# Square-root uptake of a non-reacting precursor in a supported polymer film

A polymer film of thickness $h$ lies on an impermeable substrate and is exposed to precursor vapour on its free face. With linear sorption and a constant diffusion coefficient $D$, the amount taken up at early times is

$$\frac{M(t)}{M_\infty}\simeq\frac{2}{h}\sqrt{\frac{Dt}{\pi}},\qquad M_\infty=S\,p\,h .$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 as $Dt/h^2\to0$. The derivation also bounds the error at finite time.

## Premises and conventions

The coordinate $x$ runs from the exposed face, $x=0$, to the substrate, $x=h$. The flux $J$ is positive towards the substrate. $C(x,t)$ is the number of dissolved precursor molecules per volume of film, and $M(t)$ is the number dissolved per area of film.

1. **One dimension.** $C$ depends on $x$ and $t$, with no lateral variation.
2. **Fickian transport.** $J=-D\,\partial C/\partial x$, with $D$ independent of $C$, $x$ and $t$.
3. **No reaction.** Dissolved molecules are neither consumed nor bound, so their number is conserved.
4. **Fixed geometry.** Swelling is left out, so $h$ is constant.
5. **Linear sorption.** The exposed face is in equilibrium with the vapour from $t=0$ onwards, at constant pressure $p$ and temperature. Henry's law gives $C(0,t)=C_0=Sp$, where $S$ is the solubility in molecules per volume and pressure.
6. **Sealed back face.** No molecules cross $x=h$, so $J(h,t)=0$.
7. **Empty start.** The film holds no precursor at $t=0$.

The dimensionless time is

$$\tau=\frac{Dt}{h^2}.$$

## Step 1: the boundary-value problem

The number of molecules in a slice between $x$ and $x+dx$ changes through the difference of the fluxes at its two faces. Per area,

$$\frac{\partial C}{\partial t}\,dx=J(x,t)-J(x+dx,t)=-\frac{\partial J}{\partial x}\,dx .$$

Inserting Fick's law gives

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2},\qquad 0<x<h,\ t>0. \tag{1}$$

Premises 5 to 7 supply

$$C(0,t)=C_0,\qquad \left.\frac{\partial C}{\partial x}\right|_{x=h}=0,\qquad C\to0\ \text{ as } t\to0^+ . \tag{2}$$

The face concentration jumps at $t=0$, so the initial condition is taken in the mean-square sense: $\int_0^hC^2\,dx\to0$ as $t\to0^+$.

The uptake is $M(t)=\int_0^hC\,dx$. Integrating the slice balance over the film, with $J(h,t)=0$, gives

$$\frac{dM}{dt}=J(0,t). \tag{3}$$

The uptake therefore follows from the flux through the exposed face.

## Step 2: the problem has one solution

Let $w$ be the difference of two solutions of (1) and (2) that are smooth for $t>0$. Then $w$ obeys (1), with $w(0,t)=0$ and $\partial w/\partial x=0$ at $x=h$. Multiply (1) by $w$ and integrate by parts:

$$\frac{d}{dt}\int_0^h\frac{w^2}{2}\,dx
=D\left[w\frac{\partial w}{\partial x}\right]_0^h-D\int_0^h\left(\frac{\partial w}{\partial x}\right)^2dx
=-D\int_0^h\left(\frac{\partial w}{\partial x}\right)^2dx\le0 .$$

The bracket vanishes at both ends. The integral of $w^2$ is non-negative, starts from zero and cannot grow, so $w=0$. Two different constructions that meet (1) and (2) thus describe the same concentration. Steps 4 and 7 use this.

## Step 3: the building block

Consider first a medium that extends to $x\to\infty$. Try $C=C_0f(\eta)$ with

$$\eta=\frac{x}{2\sqrt{Dt}} .$$

The derivatives are

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}\,C_0f'(\eta),\qquad
\frac{\partial^2C}{\partial x^2}=\frac{1}{4Dt}\,C_0f''(\eta).$$

Equation (1) becomes the ordinary differential equation

$$f''=-2\eta f' .$$

One integration gives $f'=A\,e^{-\eta^2}$. The conditions $f(0)=1$ and $f(\infty)=0$ require $A\int_0^\infty e^{-s^2}ds=-1$. The integral equals $\sqrt\pi/2$, so $A=-2/\sqrt\pi$ and

$$f(\eta)=1-\frac{2}{\sqrt\pi}\int_0^\eta e^{-s^2}ds=\operatorname{erfc}\eta .$$

Equation (1) keeps its form when $x$ is shifted or reflected. Hence, for any constants $a$ and $b$, the functions

$$\operatorname{erfc}\frac{a+x}{2\sqrt{Dt}}\qquad\text{and}\qquad \operatorname{erfc}\frac{b-x}{2\sqrt{Dt}}$$

also satisfy it.

## Step 4: the sealed film by reflection

The half-space profile has a non-zero gradient at $x=h$. Adding its mirror image about $x=h$ cancels that gradient but disturbs the value at $x=0$. A further pair with the opposite sign repairs this, and so on. The resulting series is

$$\frac{C(x,t)}{C_0}=\sum_{n=0}^{\infty}(-1)^n\left[\operatorname{erfc}\frac{2nh+x}{2\sqrt{Dt}}+\operatorname{erfc}\frac{2(n+1)h-x}{2\sqrt{Dt}}\right]. \tag{4}$$

Its terms and their derivatives fall off with $n$ as Gaussians times powers of $n$, uniformly in $x$ over the film and in $t$ over any closed interval of positive times. The series may therefore be differentiated term by term. The conditions are checked in turn.

- **Diffusion equation.** Each term satisfies (1) by Step 3.
- **Exposed face.** At $x=0$ write $e_n=\operatorname{erfc}(nh/\sqrt{Dt})$. The sum is $(e_0+e_1)-(e_1+e_2)+(e_2+e_3)-\dots=e_0=1$.
- **Sealed face.** With $y=x-h$, the bracket contains the arguments $(2n+1)h+y$ and $(2n+1)h-y$. Each bracket is even in $y$, so its derivative vanishes at $y=0$.
- **Start.** Each of the two sums in (4) alternates in sign with terms of decreasing size, so it lies between zero and its first term. Therefore

$$0\le\frac{C}{C_0}\le\operatorname{erfc}\frac{x}{2\sqrt{Dt}}+\operatorname{erfc}\frac{2h-x}{2\sqrt{Dt}} .$$

The right side is at most 2 and tends to zero for every $x$ with $0<x\le h$. By bounded convergence, $\int_0^hC^2dx\to0$.

Equation (4) is thus the solution of the film problem.

## Step 5: flux through the exposed face

The derivative of the complementary error function is $-(2/\sqrt\pi)\,e^{-z^2}$. At $x=0$, equation (4) gives

$$-\frac{1}{C_0}\left.\frac{\partial C}{\partial x}\right|_{0}
=\frac{1}{\sqrt{\pi Dt}}\sum_{n=0}^{\infty}(-1)^n\left[e^{-n^2/\tau}-e^{-(n+1)^2/\tau}\right].$$

In the second part, rename $n+1$ as $n$. Its sign then matches that of the first part, and the two combine for $n\ge1$:

$$J(0,t)=C_0\sqrt{\frac{D}{\pi t}}\;g(\tau),\qquad
g(\tau)=1+2\sum_{n=1}^{\infty}(-1)^ne^{-n^2/\tau}. \tag{5}$$

The prefactor is the flux into a half-space, and $g$ carries the influence of the substrate. The sum in $g$ alternates, starts with a negative term and has terms of decreasing size. It lies between $-e^{-1/\tau}$ and zero, so

$$1-2e^{-1/\tau}\le g(\tau)\le1 . \tag{6}$$

The substrate lowers the flux, by a fraction of at most $2e^{-1/\tau}$.

## Step 6: uptake and its error bound

The Cauchy–Schwarz inequality gives $M\le\left(h\int_0^hC^2dx\right)^{1/2}$, so $M\to0$ as $t\to0^+$. Integrating (3) from zero with (5) yields

$$M(t)=C_0\sqrt{\frac D\pi}\int_0^t\frac{g(Dt'/h^2)}{\sqrt{t'}}\,dt' .$$

The integrand has an integrable singularity at $t'=0$. Replacing $g$ by its upper bound 1 gives the early-time law

$$M_{\rm e}(t)=C_0\sqrt{\frac D\pi}\;2\sqrt t=2Sp\sqrt{\frac{Dt}{\pi}} . \tag{7}$$

For the lower bound, note that $e^{-h^2/(Dt')}\le e^{-h^2/(Dt)}$ whenever $t'\le t$. The factor $1-2e^{-1/\tau}$, taken at the final time, can then be pulled out of the integral:

$$\left(1-2e^{-1/\tau}\right)M_{\rm e}(t)\le M(t)\le M_{\rm e}(t). \tag{8}$$

As $\tau\to0$ the two bounds merge, which proves the square-root law. At finite time the law overestimates the uptake by at most the fraction $2e^{-1/\tau}$ of $M_{\rm e}$. To keep this bound at or below a tolerance $\varepsilon$, with $0<\varepsilon<2$, solve $2e^{-1/\tau}\le\varepsilon$ for the time:

$$t\le\frac{h^2}{D\ln(2/\varepsilon)} . \tag{9}$$

## Step 7: saturation

The normalisation $M_\infty$ needs the long-time limit. Let $v=C_0-C$ be the missing concentration. It obeys (1) with $v(0,t)=0$, zero gradient at $x=h$, and $v\to C_0$ at the start. The functions $\sin(k_nx)$ with

$$k_n=\frac{(n+\tfrac12)\pi}{h},\qquad n=0,1,2,\dots$$

meet both boundary conditions and form a complete orthogonal set on the film. Their integrals are

$$\int_0^h\sin^2(k_nx)\,dx=\frac h2,\qquad \int_0^h\sin(k_nx)\,dx=\frac1{k_n}.$$

The expansion coefficients of the constant $C_0$ are therefore $2C_0/(k_nh)$. By (1), each mode decays as $e^{-Dk_n^2t}$:

$$v(x,t)=C_0\sum_{n=0}^{\infty}\frac{2}{k_nh}\sin(k_nx)\,e^{-Dk_n^2t}.$$

By Step 2 this describes the same concentration as (4). Integrating over the film gives

$$\frac{M(t)}{C_0h}=1-\sum_{n=0}^{\infty}\frac{2}{(n+\frac12)^2\pi^2}\,e^{-(n+\frac12)^2\pi^2\tau}. \tag{10}$$

The weights are positive and add up to 1. No exponential in the sum exceeds the one for $n=0$, so

$$0\le1-\frac{M(t)}{C_0h}\le e^{-\pi^2\tau/4}. \tag{11}$$

The right side vanishes as $t\to\infty$. Hence $M_\infty=C_0h=Sph$, and dividing (7) by it gives

$$\boxed{\;\frac{M_{\rm e}(t)}{M_\infty}=\frac2h\sqrt{\frac{Dt}{\pi}}\;}$$

## Using the result

**Thickness.** Equation (7) contains no $h$. Supported films of different thickness, with the same $S$, $D$ and $p$, share one early uptake curve per area. Thickness enters the normalised curve through $M_\infty$.

**Diffusion coefficient.** Let $k$ be the initial slope of $M/M_\infty$ against $\sqrt t$. Then $k=(2/h)\sqrt{D/\pi}$, and

$$D=\frac{\pi h^2k^2}{4}.$$

The slope of $M$ itself is $2Sp\sqrt{D/\pi}$, which fixes the product $S\sqrt D$. The plateau $M_\infty$ supplies $S$ and so separates the two quantities.

**Waiting for the plateau.** By (11), the uptake is within a fraction $\delta$ of saturation, with $0<\delta<1$, once

$$t\ge\frac{4h^2}{\pi^2D}\ln\frac1\delta . \tag{12}$$

A plateau read too low by the fraction $\delta$ raises $k$ by the factor $1/(1-\delta)$ and the inferred $D$ by $1/(1-\delta)^2$.

**Free-standing films.** If a film of thickness $h$ is exposed equally on both faces, its concentration is symmetric about the mid-plane, where the gradient vanishes. Each half is then a sealed film of thickness $h/2$. Replacing $h$ by $h/2$ gives

$$\frac{M_{\rm e}}{M_\infty}=\frac4h\sqrt{\frac{Dt}{\pi}}\qquad\text{(both faces exposed)}.$$

Applying this formula to a supported film would yield $D=\pi h^2k^2/16$, too small by a factor of 4.

## Illustration: a diamine vapour in a polyimide film

A model polyimide film on a wafer is exposed to a model diamine vapour. All premises above are imposed, including the absence of reaction between diamine and polyimide. The solubility and the diffusion coefficient are assumed, so the results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Film thickness $h$ | 200 nm | given |
| Vapour pressure $p$ in the chamber | 20 Pa | given |
| Exposure time $t$ | 60 s | given |
| Molecular mass of the diamine | 60 amu | given |
| Diffusion coefficient $D$ | 10⁻¹² cm²/s | assumed |
| Solubility $S$ | 5 × 10¹⁸ molecules/(cm³ Pa) | assumed |

**Saturation.** The face concentration is $C_0=Sp=$ 1.00 × 10²⁰ cm⁻³. The film can hold $M_\infty=C_0h=$ 20 molecules per nm².

**Dimensionless time.** $\tau=Dt/h^2=$ 0.150.

**Uptake.** The early-time law gives

$M_{\rm e}/M_\infty=2\sqrt{\tau/\pi}=$ 0.43702.

This corresponds to 8.74 molecules per nm², or a mass gain of 8.71 × 10⁻⁴ g/m².

**Error.** By (8), the law is too high by at most the fraction $2e^{-1/\tau}=$ 0.00255. The series (10) gives $M/M_\infty=$ 0.43695, which lies within this bound.

**Time windows.** For a tolerance $\varepsilon=$ 0.01, equation (9) admits the square-root law up to 75.5 s, and the chosen exposure lies inside this window. With $\delta$ equal to the same number, equation (12) places the plateau reading at 747 s or later.

The early-time law is compared with the full series (10) over $\sqrt\tau$, a scale on which the curves hold for any $h$, $D$, $S$ and $p$. Up to the vertical line, the limit (9) for $\varepsilon=$ 0.01 at $\sqrt\tau=$ 0.434, the two can hardly be told apart. Later the full uptake bends towards saturation, while the law continues as a straight line and exceeds 1.

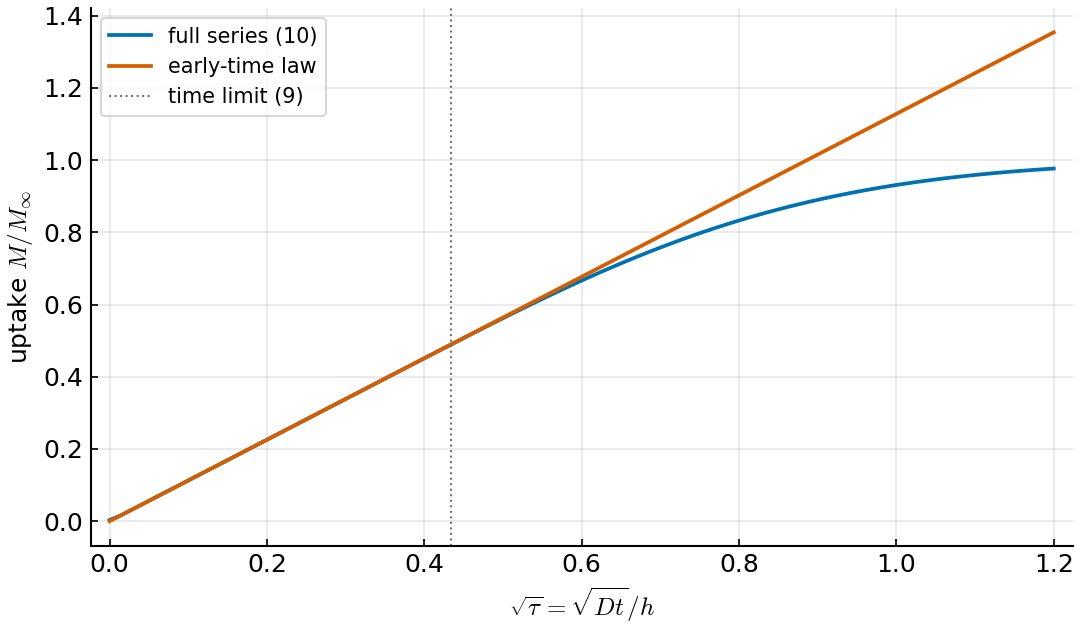

